Worst-case error of Mitchell's logarithmic multiplier

Result

Mitchell's multiplier replaces the logarithm and the antilogarithm by straight lines between powers of two. For nonzero unsigned integers its product P′ and the true product P satisfy

8/9 ≤ P′/P ≤ 1.

The product is therefore exact or too small. It is exact if and only if at least one operand is a power of two. The relative error reaches its maximum, 1/9, if and only if both operands lie halfway between neighbouring powers of two.

1. Premises and notation

The operands N₁ and N₂ are unsigned 32-bit integers, both nonzero. A zero operand has no leading one; it is detected separately and sets the product to zero.

A leading-one detector returns the position k of the highest set bit, counted from 0. The remaining bits form an integer m, so that

N = 2^k + m = 2^k (1 + x), with x = m/2^k and 0 ≤ x < 1.

Here k runs from 0 to 31. Since k ≤ 31, the fraction x fits into 31 fractional bits without rounding. All adders and shifters are assumed to keep every bit.

The true logarithm is log₂N = k + log₂(1 + x). The multiplier uses two replacements:

(a) Logarithm: log₂(1 + x) is replaced by x, so the approximate logarithm is k + x.
(b) Antilogarithm: for an integer K and a fraction 0 ≤ f < 1, 2^(K+f) is replaced by 2^K (1 + f).

The relative error is defined as ε = (P − P′)/P, with P = N₁N₂. A positive ε means that the result is too small.

2. Why the sign needs a proof

The function log₂(1 + x) is strictly concave and equals x at x = 0 and x = 1. It therefore lies above the chord x in between, and replacement (a) makes each logarithm exact or too small.

The function 2^f is strictly convex and equals 1 + f at f = 0 and f = 1. It therefore lies below the chord 1 + f in between, and replacement (b) makes the antilogarithm exact or too large.

The two replacements push the product in opposite directions. The sign of the total error has to come from their combination.

3. The approximate product

Adding the approximate logarithms gives k₁ + k₂ + x₁ + x₂. Since 0 ≤ x₁ + x₂ < 2, the fractions produce either no carry or a carry of one.

Case A, no carry: x₁ + x₂ < 1. Then K = k₁ + k₂ and f = x₁ + x₂, so

P′ = 2^(k₁+k₂) (1 + x₁ + x₂).

Case B, carry: x₁ + x₂ ≥ 1. Then K = k₁ + k₂ + 1 and f = x₁ + x₂ − 1, so 1 + f = x₁ + x₂ and

P′ = 2^(k₁+k₂) · 2(x₁ + x₂).

Inserting x = m/2^k turns these into integer expressions:

Case A: P′ = 2^(k₁+k₂) + m₁2^k₂ + m₂2^k₁
Case B: P′ = 2(m₁2^k₂ + m₂2^k₁)

Both are integers, so the final shift discards no nonzero bit. The error studied below comes entirely from the two straight-line replacements.

4. The error is never negative

The true product is

P = 2^(k₁+k₂) (1 + x₁)(1 + x₂) = 2^(k₁+k₂) (1 + x₁ + x₂ + x₁x₂).

Subtracting P′ in case A leaves

P − P′ = 2^(k₁+k₂) x₁x₂ ≥ 0.

In case B the subtraction gives

P − P′ = 2^(k₁+k₂) [1 + x₁ + x₂ + x₁x₂ − 2(x₁ + x₂)]
= 2^(k₁+k₂) [1 − x₁ − x₂ + x₁x₂]
= 2^(k₁+k₂) (1 − x₁)(1 − x₂) > 0.

The last inequality is strict because both fractions are below 1. Hence P′ ≤ P in both cases.

Equality requires case A with x₁x₂ = 0, which means that one operand is a power of two. Conversely, if one fraction is zero, the sum of the fractions is below 1, case A applies and the error vanishes. This proves the condition for an exact product. It also shows that P′ fits into 64 bits, because P′ ≤ P < 2^64.

The two cases combine into one formula. Since

x₁x₂ − (1 − x₁)(1 − x₂) = x₁ + x₂ − 1,

the expression that applies is the smaller of the two:

P − P′ = 2^(k₁+k₂) · min[x₁x₂, (1 − x₁)(1 − x₂)].

In integers, the deficit is m₁m₂ without a carry and (2^(k₁+1) − N₁)(2^(k₂+1) − N₂) with a carry. It is the product of the operands' distances from the powers of two below them in the first case, and above them in the second.

5. The largest relative error

Dividing by P removes the powers of two:

Case A: ε = [x₁/(1 + x₁)] · [x₂/(1 + x₂)]
Case B: ε = [(1 − x₁)/(1 + x₁)] · [(1 − x₂)/(1 + x₂)]

The relative error depends on the fractions alone. The plan is to push x₂ to the line x₁ + x₂ = 1 in each case, and then to maximise along that line.

Step 1, case A. If x₁ = 0, then ε = 0. Let x₁ > 0. The derivative of x/(1 + x) is 1/(1 + x)² > 0, so the second factor increases with x₂. Because x₂ < 1 − x₁, replacing x₂ by 1 − x₁ gives a strict upper bound:

ε < x₁(1 − x₁)/[(1 + x₁)(2 − x₁)].

Step 2, case B. Here x₁ > 0, since x₂ < 1 and the sum is at least 1. The derivative of (1 − x)/(1 + x) is −2/(1 + x)² < 0, so the second factor decreases with x₂. Because x₂ ≥ 1 − x₁, its largest value occurs at x₂ = 1 − x₁, where it equals x₁/(2 − x₁). Hence

ε ≤ x₁(1 − x₁)/[(1 + x₁)(2 − x₁)],

with equality if and only if x₂ = 1 − x₁.

Step 3, the line. Both cases lead to the same bound. Set t = x₁(1 − x₁). The denominator is

(1 + x₁)(2 − x₁) = 2 + x₁ − x₁² = 2 + t,

so the bound becomes

t/(2 + t) = 1 − 2/(2 + t),

which increases with t. Completing the square gives

t = 1/4 − (x₁ − 1/2)² ≤ 1/4,

with equality if and only if x₁ = 1/2. Therefore

ε ≤ (1/4)/(2 + 1/4) = 1/9.

Step 4, attainment. The point x₁ = x₂ = 1/2 has x₁ + x₂ = 1 and belongs to case B. Both inequalities become equalities there, so ε = 1/9 is a true maximum. Case A stays strictly below it, and no other point of case B reaches it.

At this point the sum of the logarithms has fraction f = 0, where replacement (b) is exact. The antilogarithm then offers no compensation, and the shortfalls of the two logarithms remain in full.

For each fixed x₁, the relative error rises with x₂ until the fractions add up to 1 and then falls; of the three peaks, only the one for x₁ = 1/2 reaches 1/9. The points show ε for x₁ = 1/4, 1/2 and 3/4, with x₂ in steps of 1/16. The curve gives the error along the line x₁ + x₂ = 1 and passes through all three peaks.

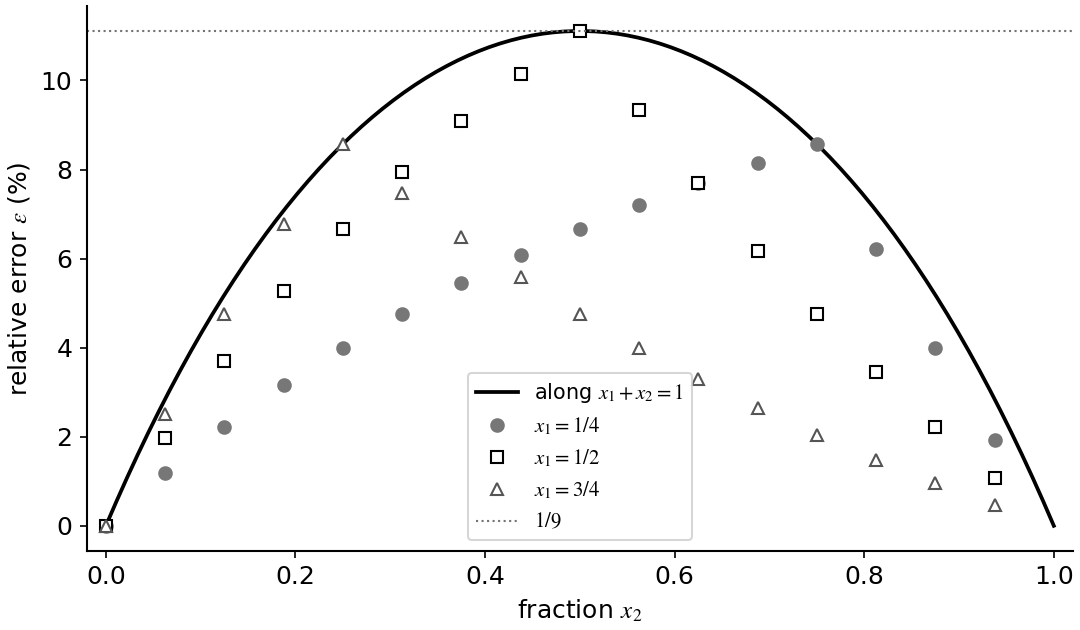

6. The bound is reached by integers

A fraction of 1/2 means m = 2^(k−1), and hence N = 3 · 2^(k−1) with k from 1 to 31. Any two such operands, equal or different, give the worst case.

The smallest pair is 3 × 3. Each operand has k = 1 and x = 1/2, so the approximate logarithms add up to 3 and the multiplier returns 2³ = 8 instead of 9. The relative error is 1/9.

7. Consequence: centring the error

Since the error has one sign, a constant factor c applied to P′ can balance it. Take cP′ as a real number, before any rounding. Its signed relative deviation from P is cP′/P − 1. The ratio P′/P lies between 8/9 and 1, and both ends are attained, so the largest magnitude of the deviation is the larger of |c − 1| and |1 − 8c/9|.

Setting c − 1 = 1 − 8c/9 gives c = 18/17, for which both magnitudes equal 1/17. A smaller c makes 1 − 8c/9 exceed 1/17, and a larger c makes c − 1 exceed 1/17. Thus 18/17 is the best constant factor for the worst case, and it reduces the bound from 1/9 to 1/17.

8. Numerical illustration: a 32-bit multiplication

Take the operands N₁ = 3200000000 and N₂ = 50000.

Leading-one detection gives
k₁ = 31, x₁ = 0.49012
k₂ = 15, x₂ = 0.52588

The fractions add up to 1.0160. This exceeds 1, so there is a carry and case B applies:

P′ = 2(m₁2^k₂ + m₂2^k₁) = 1.4299 × 10¹⁴
P = N₁N₂ = 1.6000 × 10¹⁴

The deficit follows independently from the distances to the next powers of two:

P − P′ = (2^(k₁+1) − N₁)(2^(k₂+1) − N₂) = 1.7011 × 10¹³

The relative error is ε = 10.63 %. The bound 1/9 equals 11.11 %, so this product is too small, as derived, and its error lies below the maximum.